Dear colleague,

The cross section for breaking an atom into three charged fragments rises from threshold as a power of the excess energy. The eight problems below derive that power, first for two electrons leaving an ion and then for your positron beam on atomic hydrogen.

I use atomic units, with lengths in bohr and energies in hartree. The residual ion, or core, is an infinitely heavy point charge $Z=1,2,3,\dots$ at the origin. Two particles of unit mass, either two electrons or an electron and a positron, move at $\mathbf r_1$ and $\mathbf r_2$. I collect these positions in a six-component vector $\mathbf x$, whose length $R=(r_1^2+r_2^2)^{1/2}$ is the hyperradius. The energy $E>0$ is measured from the state in which the three fragments are at rest at infinite separation. I ask you to grant three premises.

\begin{enumerate}
\item Outside a reaction zone $R<R_0$, whose size does not depend on $E$, the motion is classical and nonrelativistic and the forces are Coulomb forces.
\item The collision sends orbits outward through $R=R_0$ with a phase-space density that is smooth and tends to a finite, nonzero limit as $E\to0$.
\item The orbits that end in three free fragments cross $R_0$ close enough to the ridge orbit of Problem 1 for the linearised equations to hold there, and their scaled amplitude $a$, defined in Problem 4, lies in a bounded range.
\end{enumerate}

The threshold laws that follow are the leading behaviour for $E\to0$ under these premises.

\subsection*{Problem 1. Similar orbits and the ridge}

Show that a change of energy amounts to a change of scale, and find the orbits along which the configuration expands without changing shape.

\textbf{Solution.} The equation of motion is $\ddot{\mathbf x}=-\nabla V$, and the Coulomb energy obeys $V(\lambda\mathbf x)=V(\mathbf x)/\lambda$ for $\lambda>0$. If $\mathbf x(t)$ is a solution, so is $\lambda\mathbf x(\lambda^{-3/2}t)$, because acceleration and force both acquire the factor $\lambda^{-2}$. Kinetic and potential energy both acquire the factor $1/\lambda$. The orbits at energy $E$ are therefore copies of those at unit energy, with lengths multiplied by $1/E$.

Now put $\mathbf x=R(t)\,\mathbf e$ with a constant unit vector $\mathbf e$. The force is $-\nabla V(\mathbf e)/R^2$ and must be parallel to $\mathbf e$, so $\nabla V(\mathbf e)=C\mathbf e$. Euler's theorem for homogeneous functions gives $C=-V(\mathbf e)$. We need $C>0$ if the orbit is to leave $R_0$ with nonzero speed as $E\to0$. Then
\begin{equation}
\ddot R=-\frac{C}{R^2},\qquad \frac12\dot R^2=E+\frac CR=\frac CR\,(1+z),\qquad z=\frac{ER}{C}.
\label{ridge}
\end{equation}
I call this the ridge orbit. For $z\ll1$ it moves as it would at zero energy, and for $z\gg1$ it is in free flight. It starts at $z_0=ER_0/C$, so the threshold limit is $z_0\to0$.

On the ridge each particle accelerates along its own position vector. The force from the core lies along that vector, so the force between the two particles must do so too: the three fragments lie on a line. If their distances are proportional to some length $r(t)$ obeying $\ddot r=-g/r^2$, the equality $\ddot R/R=\ddot r/r$ gives
\begin{equation}
\frac{C}{R^3}=\frac{g}{r^3}.
\label{gC}
\end{equation}

\subsection*{Problem 2. Small departures from the ridge}

Linearise the motion about the ridge orbit and follow a small displacement out to infinity.

\textbf{Solution.} Write $\mathbf x=R\mathbf e+\mathbf s$. The second derivatives of $V$ scale as $R^{-3}$, so to first order
\begin{equation}
\ddot{\mathbf s}=\frac{C}{R^3}\,K\mathbf s,\qquad K_{ij}=-\frac1C\,\frac{\partial^2V}{\partial x_i\,\partial x_j}\bigg|_{\mathbf x=\mathbf e}.
\label{lin}
\end{equation}
The matrix $K$ is constant and symmetric. The component $q$ of $\mathbf s$ along a unit eigenvector with eigenvalue $k$ obeys $\ddot q=kCq/R^3$. The change of shape is measured by $\eta=q/R$. Insert $\ddot q=\dot R^2\,d^2q/dR^2+\ddot R\,dq/dR$ and use \eqref{ridge}; with primes for derivatives with respect to $z$,
\begin{equation}
2z^2(1+z)\,\eta''+z(3+4z)\,\eta'-(1+k)\,\eta=0.
\label{eta}
\end{equation}
For $z\ll1$ the solutions are powers $z^m$, with
\begin{equation}
2m^2+m-1-k=0,\qquad m_\pm=\frac{-1\pm\sqrt{9+8k}}{4}.
\label{m}
\end{equation}
To continue them outward, substitute $\eta=\sum_{j\ge0}c_jz^{m+j}$ with $c_0=1$. Equation \eqref{eta} gives
\begin{equation}
\frac{c_j}{c_{j-1}}=-\frac{(m+j-1)(m+j)}{j\,(j+2m+\frac12)}.
\end{equation}
This is the recursion of a hypergeometric series. Provided $2m+\frac32$ is neither zero nor a negative integer, the solution is
\begin{equation}
f_m(z)=z^m\,{}_2F_1\!\left(m,m+1;2m+\tfrac32;-z\right).
\end{equation}
The large-argument formula for ${}_2F_1$ supplies a leading factor $z^{-m}$, so $f_m$ tends to a constant:
\begin{equation}
f_m(\infty)=G(m)=\frac{\Gamma(2m+\frac32)}{\Gamma(m+1)\,\Gamma(m+\frac32)}.
\label{G}
\end{equation}
A change of shape thus grows or decays as a power of $R$ while $R\ll C/E$, and freezes at a value $\eta_\infty$ for $R\gg C/E$. The frozen shape fixes the energies and directions that reach your detectors.

\subsection*{Problem 3. Sorting the six modes}

Show that one number determines all six eigenvalues of $K$, and identify the mode that grows.

\textbf{Solution.} For two charges with product $Q$ at distance $d$, the second derivative of $Q/d$ is $2Q/d^3$ along the line joining them and $-Q/d^3$ across it, and the mixed derivatives vanish. All three pairs lie on the same line. Hence $K$ splits into a $2\times2$ longitudinal block $K_\parallel$ and two equal transverse blocks,
\begin{equation}
K_\perp=-\tfrac12K_\parallel .
\end{equation}
Since $\nabla V$ is homogeneous of degree $-2$, Euler's theorem gives $K\mathbf e=2\mathbf e$. Call the other longitudinal eigenvalue $\kappa$, and suppose $\kappa>2$, as we shall find for both systems. There are then four kinds of mode.

The eigenvalue $k=2$ belongs to displacements along the ridge orbit itself. They change the energy or the origin of time, and I drop them because $E$ is prescribed and $R$ serves as the clock.

The eigenvalue $k=-1$ occurs twice and belongs to rigid rotations of the line. Its exponents are $m=0$, a fixed tilt, and $m=-\frac12$, which carries the conserved angular momentum.

The eigenvalue $k=-\kappa/2$ also occurs twice and belongs to bending of the line. Its exponents,
\begin{equation}
m_\pm=\frac{-1\pm\sqrt{9-4\kappa}}{4},
\label{bend}
\end{equation}
both have negative real parts for $\kappa>2$, so the line straightens as it expands.

The eigenvalue $k=\kappa$ belongs to a stretching mode, which changes the ratio of the two distances from the core. Its exponents are $n$ and $-n-\frac12$, where
\begin{equation}
n=\frac{\sqrt{9+8\kappa}-1}{4}>1.
\label{n}
\end{equation}
The solution $f_n$ is therefore the single growing change of shape.

\subsection*{Problem 4. Counting the ionising orbits}

Show that the ionisation cross section is proportional to $E^n$.

\textbf{Solution.} Let the growing solution have the amplitude $\eta=A$ at $R_0$. For $z_0\ll1$ it continues as
\begin{equation}
\eta=a\,f_n(z),\qquad a=A\,z_0^{-n}.
\label{a}
\end{equation}
Any other solution, with amplitude $B$ at $R_0$, continues in the same way as $Bz_0^{-m}f_m(z)$. At fixed $z$ this vanishes as $z_0\to0$ whenever the real part of $m$ is negative. The fixed tilt survives, but orientation has no influence on whether the fragments separate.

By Problem 1, the equations of motion no longer contain $E$ when lengths are measured in units of $C/E$ and times in the corresponding unit. In the threshold limit the scaled orbit, including its later nonlinear part, is therefore determined by the one number $a$. The set of values of $a$ that lead to ionisation is independent of $E$.

This set contains $a=0$, since on the ridge orbit all three separations end up growing linearly in time. It also contains an interval around zero: a small $a$ gives the small final change of shape $\eta_\infty=G(n)\,a$, and the separations still grow. By the third premise the set is bounded. It thus has a finite, nonzero total length $W$, and by \eqref{a} the ionising values of $A$ occupy a length $Wz_0^n$ that closes in on $A=0$.

Let $P(A)\,dA$ be the cross section for passing $R_0$ with amplitude in $dA$, summed over the remaining coordinates and momenta. By the second premise we may replace $P(A)$ within the shrinking set by its threshold value $P_0$ at $A=0$. Hence
\begin{equation}
\sigma=P_0W\left(\frac{ER_0}{C}\right)^{n}\propto E^n.
\label{law}
\end{equation}
The reaction zone enters through the prefactor, while the exponent is fixed by the Coulomb forces outside it.

\subsection*{Problem 5. Two electrons}

Find the ridge and the exponent for two electrons leaving a core of charge $Z$.

\textbf{Solution.} With $r_{12}=|\mathbf r_1-\mathbf r_2|$, the potential is
\begin{equation}
V=-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.
\end{equation}
On a ridge the inward accelerations are proportional to the distances from the core. If the electrons were at unequal distances, whether on the same side or on opposite sides, the nearer one would have the larger inward acceleration, which contradicts this proportionality. So $\mathbf r_1=-\mathbf r_2$, and the common distance $r$ obeys
\begin{equation}
\ddot r=-\frac Z{r^2}+\frac1{4r^2},\qquad g=Z-\frac14 .
\end{equation}
For the stretching mode put $r_1=r+u$ and $r_2=r-u$. The separation $r_{12}=2r$ is unchanged, so the core supplies the whole first-order force, and $\ddot u=2Zu/r^3$. Comparison with \eqref{gC} and \eqref{lin} gives
\begin{equation}
\kappa=\frac{2Z}{g}=\frac{8Z}{4Z-1}>2 .
\end{equation}
Equations \eqref{n} and \eqref{law} now yield the Wannier threshold law,
\begin{equation}
\sigma\propto E^n,\qquad n=\frac14\sqrt{\frac{100Z-9}{4Z-1}}-\frac14 .
\label{wannier}
\end{equation}
For $Z=1$, $2$ and $3$ the exponent is 1.127, 1.056 and 1.036. Here $Z$ is the charge left behind, so electron impact on a neutral atom has $Z=1$. The radicand equals $25+16/(4Z-1)$, which gives $n=1+1/(10Z)+O(Z^{-2})$: the law becomes linear as the attraction of the core overwhelms the repulsion between the electrons.

\subsection*{Problem 6. Energy sharing and mutual angle}

For two-electron orbits that end near the ridge, find the distribution of the final energies $E_1$ and $E_2$, and the width of the angle $\theta_{12}$ between the electrons.

\textbf{Solution.} In the stretching mode $q=\sqrt2\,u$ and $R=\sqrt2\,r$, so $\eta=u/r$. The final speeds are proportional to $1+\eta_\infty$ and $1-\eta_\infty$. To first order the energy asymmetry is therefore
\begin{equation}
\epsilon=\frac{E_1-E_2}{E}=2\eta_\infty=2G(n)\,a .
\end{equation}
The cross section per unit $a$ is the constant $P_0z_0^n$. With $E_1=E(1+\epsilon)/2$, these orbits contribute
\begin{equation}
\frac{d\sigma}{dE_1}=\frac{P_0\,z_0^n}{G(n)\,E}\propto E^{n-1}
\end{equation}
at equal sharing. Exchanging the electrons reverses both $a$ and $\epsilon$, so $\epsilon$ is an odd function of $a$ beyond first order as well. The distribution is consequently even in $\epsilon$ and flat to first order about $E_1=E/2$, with a shape that does not depend on $E$.

In the bending mode both electrons move sideways by the same amount $w$. Then $\eta=w/r$, and a bend in one plane gives $\pi-\theta_{12}=2|\eta|$. By Problem 4 its final value is
\begin{equation}
\eta_\infty=B_+G(m_+)\,z_0^{-m_+}+B_-G(m_-)\,z_0^{-m_-},
\end{equation}
with $m_\pm$ from \eqref{bend}. The second premise makes the distribution of $B_\pm$ independent of $E$ at threshold. If $\kappa>9/4$, the exponents are $-\frac14\pm i\mu$, and the real solution is
\begin{equation}
\eta_\infty=D\,z_0^{1/4}\cos(\mu\ln z_0+\varphi),\qquad \mu=\frac14\sqrt{4\kappa-9},
\label{angle}
\end{equation}
where $D$ and $\varphi$ are set at $R_0$. Square this, average over the orbits and add the two transverse directions. The root-mean-square angle is then $E^{1/4}$ times a bounded factor that is periodic in $\ln E$ with period $\pi/\mu$.

For two electrons $9-4\kappa=(4Z-9)/(4Z-1)$, so this $E^{1/4}$ law for the width of $\pi-\theta_{12}$ holds for $Z=1$ and $Z=2$. For $Z\ge3$ the exponents are real, and the more slowly decaying solution dominates as $E\to0$. The width then scales as $E^\nu$, with
\begin{equation}
\nu=\frac14\left(1-\sqrt{\frac{4Z-9}{4Z-1}}\right),
\end{equation}
which is 0.119 for $Z=3$.

\subsection*{Problem 7. A positron, an electron and a proton}

Find the ridge and the exponent for the final state of $e^++\mathrm H\to e^++e^-+p$.

\textbf{Solution.} Label the positron by $+$ and the electron by $-$. With $Z=1$,
\begin{equation}
V=\frac1{r_+}-\frac1{r_-}-\frac1{|\mathbf r_+-\mathbf r_-|}.
\end{equation}
The ridge is collinear, and the positron must accelerate inward. If the electron lay beyond the positron, both forces on the positron would point outward. If it lay on the far side of the proton, its attraction would be weaker than the proton's repulsion. The electron therefore lies between the two positive charges.

Put $r_+=r$ and $r_-=\rho r$, with $0<\rho<1$. The equations of motion along the line,
\begin{equation}
\ddot r_-=-\frac1{r_-^2}+\frac1{(r_+-r_-)^2},\qquad
\ddot r_+=\frac1{r_+^2}-\frac1{(r_+-r_-)^2},
\label{pos}
\end{equation}
preserve this shape if
\begin{equation}
\rho g=\frac1{\rho^2}-\frac1{(1-\rho)^2},\qquad g=\frac1{(1-\rho)^2}-1 .
\end{equation}
Eliminating $g$ and cancelling a factor $1+\rho$ leaves $\rho^2=(1-\rho)^2(1-\rho+\rho^2)$. In terms of $y=\rho+1/\rho$ this reads $(y-2)(y-1)=1$, or $y^2-3y+1=0$. Since $y>2$,
\begin{equation}
y=\frac{3+\sqrt5}{2},\qquad \rho=\frac{y-\sqrt{y^2-4}}{2}=0.4643.
\end{equation}
It follows that $g=2.485$ and, from \eqref{gC} with $R=r\sqrt{1+\rho^2}$, that $C=g(1+\rho^2)^{3/2}=3.330$.

Now linearise \eqref{pos}. With $b=(1-\rho)^{-3}$ and the electron's displacement listed first,
\begin{equation}
K_\parallel=\frac2g\begin{pmatrix}\rho^{-3}+b&-b\\-b&b-1\end{pmatrix}.
\end{equation}
The eigenvector with eigenvalue $2$ is $(\rho,1)$, so the stretching mode is the orthogonal vector $(1,-\rho)$. For one sign of its amplitude the electron moves towards the positron, the direction of positronium formation. For the other it moves towards the proton, the direction of a bound hydrogen atom.

Written in terms of these eigenvectors, the off-diagonal element of $K_\parallel$ is $(2-\kappa)\rho/(1+\rho^2)=(2-\kappa)/y$. Equating it to $-2b/g$ gives $\kappa=2+2yb/g$. Repeated use of $\rho^2=y\rho-1$ reduces the remaining ratio:
\begin{equation}
\frac gb=\rho(1-\rho)(2-\rho)=(y^2-3y+1)\rho+3-y=\frac1y .
\end{equation}
Therefore $\kappa=2+2y^2=9+3\sqrt5=15.71$. This exceeds $2$, so Problems 3 and 4 apply, and
\begin{equation}
\sigma\propto E^n,\qquad n=\frac{\sqrt{81+24\sqrt5}-1}{4}=2.651.
\label{npos}
\end{equation}
The target entered through its core charge, so the same exponent holds, under the same premises, for positron impact on any neutral atom.

\subsection*{Problem 8. Your positron beam on hydrogen}

Take ground-state hydrogen and excess energies from 0.1 to 1 eV, with an assumed model radius $R_0$ of 5 bohr. Find the beam energies, the relative cross sections for positron and electron impact, and the energies and directions of fragments near the ridge. Then find the effect of an assumed offset of 0.02 eV in your energy scale.

\textbf{Solution.} The Bohr formula for an infinitely heavy proton gives the binding energy $I=\frac12$ hartree, or 13.61 eV. The beam energy is $T=I+E$. At the highest energy the model has $z_0=0.055$ for the positron ridge, and $z_0$ falls in proportion to $E$ below it. Taking ratios removes the unknown prefactor of \eqref{law}. Normalised to the lowest energy, the threshold laws \eqref{npos} and \eqref{wannier}, the latter with $Z=1$, give the following cross sections.

\begin{center}
\begin{tabular}{cccc}
$E$ (eV) & $T$ (eV) & positron impact & electron impact\\
\hline
0.1 & 13.71 & 1 & 1\\
0.2 & 13.81 & 6.28 & 2.18\\
0.5 & 14.11 & 71.3 & 6.13\\
1 & 14.61 & 448 & 13.4
\end{tabular}
\end{center}

Each column has its own normalisation. The ratio of the positron to the electron cross section vanishes at threshold as $E$ to the power 1.524.

On the ridge the final speeds of electron and positron are in the ratio $\rho$. A small stretch changes the ratio to $(\rho+\eta_\infty)/(1-\rho\eta_\infty)$, so to first order the electron's share of the energy is
\begin{equation}
\frac{E_-}{E}=\frac{\rho+2\eta_\infty}{y}.
\end{equation}
The ridge orbit itself gives the fraction 0.177 to the electron and 0.823 to the positron. Around this sharing, $\eta_\infty=G(n)\,a$ leads to $d\sigma/dE_-=yP_0z_0^n/[2G(n)E]$, which varies as $E$ to the power 1.651.

You should look for these two particles on the same side of the proton. A bend displaces them sideways in the ratio $1:-\rho$ and opens an angle $(\rho+1/\rho)|\eta|=y|\eta|$ between them. Because $\kappa>9/4$, equation \eqref{angle} applies, with $\mu=1.83$. The periodic factor repeats when $E$ is multiplied by $e^{\pi/\mu}=5.54$. If you compare two energies in that ratio, the root-mean-square angles differ by its fourth root, 1.53.

Finally, suppose that the true excess energy is $E+\Delta$ when your scale reads $E$. The logarithmic slope between two readings $E_a$ and $E_b$ is then
\begin{equation}
n_{\rm app}=n\,\frac{\ln[(E_b+\Delta)/(E_a+\Delta)]}{\ln(E_b/E_a)}.
\end{equation}
With the assumed $\Delta=0.02$ eV and the two ends of the table, you would obtain 2.46 instead of 2.65. A plot of $\sigma^{1/n}$ against beam energy separates the offset from the exponent: with $n=2.651$, the threshold law for positron-impact ionisation of hydrogen is a straight line that meets the energy axis at the reading $I-\Delta$.

On logarithmic axes the two threshold laws are straight lines, with the slope 2.651 for positron impact and 1.127 for electron impact, while the offset bends the positron curve and flattens it markedly once $E$ is comparable to $\Delta$. The curves show the cross sections for hydrogen against the excess energy read on your scale, each normalised to 1 at a true excess energy of 0.1 eV, and the offset is the assumed $\Delta=0.02$ eV.

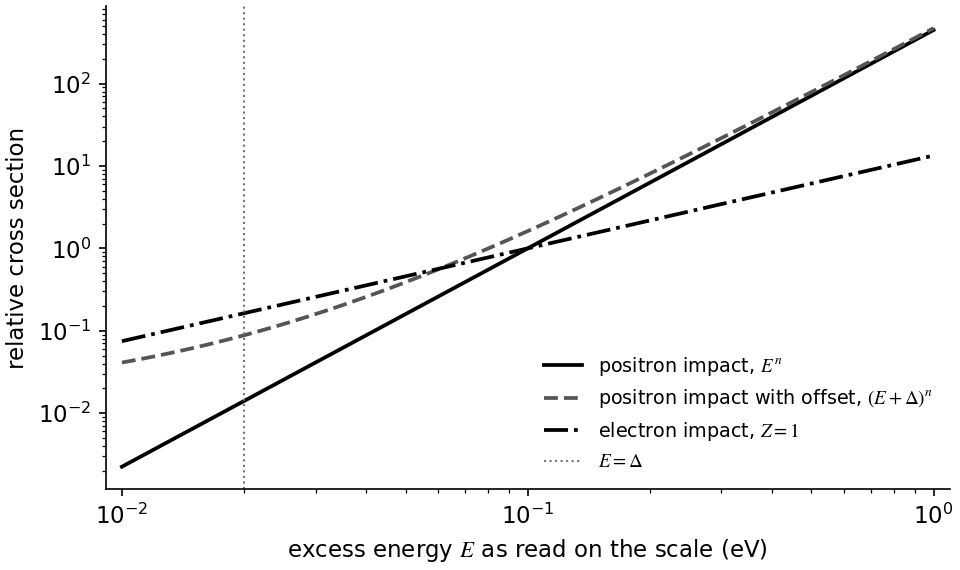

Yours sincerely